# Choosing molecules for a contact layer

A single layer of polar molecules on an electrode shifts the potential outside it, and with it the barrier that charges must cross to enter a device. To make the shift larger, one can pack the molecules more densely or choose molecules with a larger dipole moment. Which works better depends on how the molecules act on each other.

Take upright point dipoles on a square lattice of spacing $a$, each with moment $p_0 = 0.5$ D when isolated and a polarisability volume of 5 Å³. A layer with $n$ dipoles per area, each of moment $p$, gives the step

$$\Delta V = \frac{pn}{\varepsilon_0}.$$

If $p$ stayed at $p_0$, the step would follow the grey dashed line. The other curves let the moment respond to its surroundings. Images in the metal are left out.

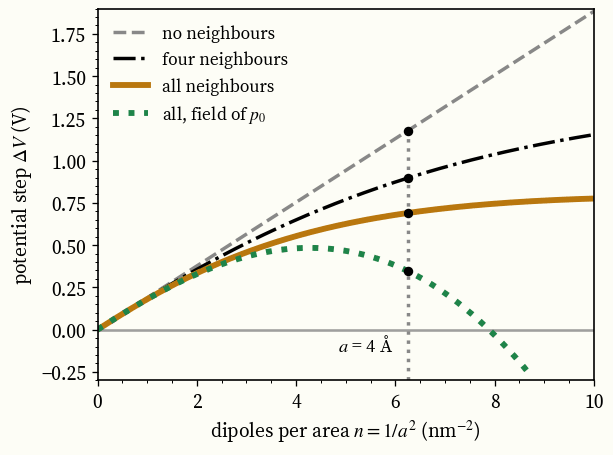

**Add the nearest neighbours.** Beside an upright dipole, the field points against its moment. Neighbours therefore induce an opposing moment $-xp$ in each molecule, which leaves $p = p_0/(1+x)$. On the vertical line at $a = 4$ Å, divide the height of the top dot by that of the dot on the black curve. The ratio is about 1.3, so four neighbours give $x \approx 0.3$.

**Add the rest of the layer.** Now divide the height of the top dot by that of the dot on the orange curve. The excess over 1 has more than doubled: most of the opposing field comes from beyond the nearest neighbours. Each dipole's field falls as $1/r^3$, but the number of dipoles in a ring grows with $r$. A small cluster model of the layer will miss much of the effect.

**Let the field weaken too.** The green dotted curve uses the field of undiminished dipoles, so that $p = p_0(1-x)$. Find where it crosses zero. There $x = 1$, and the self-consistent moment must be $p_0/2$. The figure confirms it: at that density, the orange curve stands at half the height of the dashed line. The reversed step further right comes from neighbours that keep their full field while losing their moment. In the consistent solution, shrinking dipoles also weaken the field that shrinks them, and the sign survives.

This settles the choice of molecule. Follow the orange curve from its dot to the right edge. The density rises by 60%, the step by only about an eighth, and even this gain is uncertain, since molecules so close together are poorly described as points. Raising $p_0$ by 60% at the original spacing, with the polarisability unchanged, would raise the step by the full 60%.

Polarisability thus belongs beside dipole moment in the search for a molecule. In a dense layer, a strongly polar unit that is also easily polarised gives away part of its advantage.